# Optimal anneal for measuring $D$ from a superlattice harmonic

**Problem.** A $^{70}$Ge/$^{74}$Ge stack of period $L_p$ = 10 nm is annealed for a time $t$ at 450 °C. Model it as infinite and periodic, with one constant diffusion coefficient for both isotopes, assumed to be $D$ = 4 × 10⁻²¹ cm²/s. The amplitude $A$ of the fundamental isotope modulation is read once, with a standard deviation $s_A$ independent of $t$. The initial amplitude $A_0$, $L_p$ and $t$ are known, and $s_A/A_0$ = 0.01. Using the smallest model, find the anneal that minimises the relative error of $D$ to first order in $s_A$. Compare with the continuum.

## Solution

**1. Two-site model.** One site per period carries no modulation, so take two, with spacing $a=L_p/2$ and $^{74}$Ge fractions $c_1>c_2$. Each site exchanges atoms with each neighbour at the rate $D/a^2$, the finite-difference form of Fick's law. Both neighbours are of the other kind, so

$$\dot c_1=-\dot c_2=\frac{2D}{a^2}(c_2-c_1).$$

The sum $c_1+c_2$ is conserved. The amplitude $A=(c_1-c_2)/2$ obeys $\dot A=-4DA/a^2$, giving

$$A=A_0e^{-u},\qquad u=\kappa\frac{Dt}{L_p^2},\qquad \kappa=16.$$

**2. Error of $D$.** Inverting the decay law,

$$D=\frac{L_p^2}{\kappa t}\ln\frac{A_0}{A},\qquad \frac{\partial D}{\partial A}=-\frac{D}{uA}.$$

For $s_A\ll A$, linear error propagation gives the standard deviation $s_D$:

$$\frac{s_D}{D}=\frac{s_A}{A_0}\,\frac{e^u}{u}.$$

**3. Optimum.** The derivative

$$\frac{d}{du}\frac{e^u}{u}=\frac{e^u(u-1)}{u^2}$$

is negative for $0<u<1$ and positive for $u>1$. The minimum is therefore

$$\boxed{u=1,\qquad t_{\rm opt}=\frac{L_p^2}{\kappa D},\qquad \left(\frac{s_D}{D}\right)_{\min}=e\,\frac{s_A}{A_0}.}$$

The best anneal reduces the amplitude to $A_0/e$.

**4. Comparison with the general statement.** With $N$ sites per period, $a=L_p/N$ and

$$\dot c_j=\frac{D}{a^2}(c_{j+1}-2c_j+c_{j-1}).$$

Inserting the modulation $A\cos(2\pi j/N)$ gives the same decay law with

$$\kappa_N=4N^2\sin^2\frac{\pi}{N}.$$

This equals 16 for $N=2$ and tends to $4\pi^2$ as $N\to\infty$. The limit agrees with inserting $A\cos(2\pi x/L_p)$ into $\partial_tc=D\,\partial_x^2c$, which yields

$$u=\frac{4\pi^2Dt}{L_p^2}.$$

Steps 2 and 3 hold for any positive $\kappa$. The two-site model thus has the same error curve in $u$, the same optimum $u=1$ and the same minimum error as the continuum. Its optimal time is longer by the factor $4\pi^2/16=\pi^2/4$.

**5. Numbers.** For the assumed $D$, the models give:

| Model | $\kappa$ | $t_{\rm opt}$ (days) | Minimum $s_D/D$ |
|---|---|---|---|
| Two sites | 16 | 181 | 2.72 % |
| Continuum | 39.5 | 73.3 | 2.72 % |

Annealing the continuum stack for the two-site time would give $u=\pi^2/4$ and raise the error to 4.78 %. Solving $e^u/u=2e$ shows that the error stays within twice its minimum for times between 0.232 and 2.68 times $t_{\rm opt}$.

Compared with the continuum, the two-site model has the same error curve, shifted to longer times by the factor $\pi^2/4$. The plot shows the first-order $s_D/D$ against $t$ on logarithmic axes for $L_p$ = 10 nm, $D$ = 4 × 10⁻²¹ cm²/s and $s_A/A_0$ = 0.01. Both curves reach the same minimum of 2.72 %, rising as $1/t$ for short anneals, where the amplitude has barely changed, and more steeply for long ones, where little of it is left.

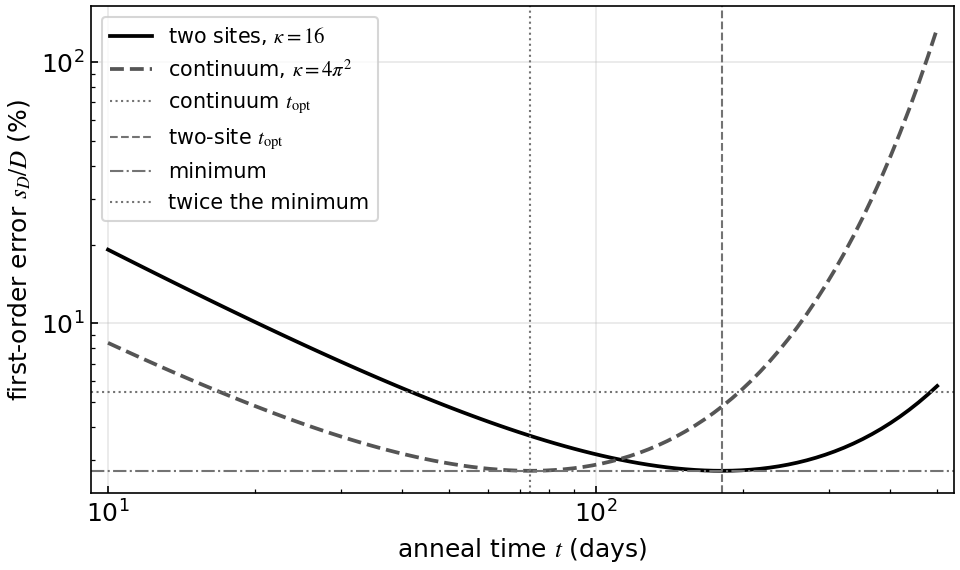

**6. Check of the linearisation.** By step 2, the readings $A\pm s_A$ give two estimates of $D$ whose half-difference, divided by $D$, is

$$\frac{1}{2u}\ln\frac{A+s_A}{A-s_A}=\frac1u\operatorname{artanh}\frac{s_A}{A}.$$

At $u=1$ this is 2.7190 %, against the first-order value of 2.7183 %.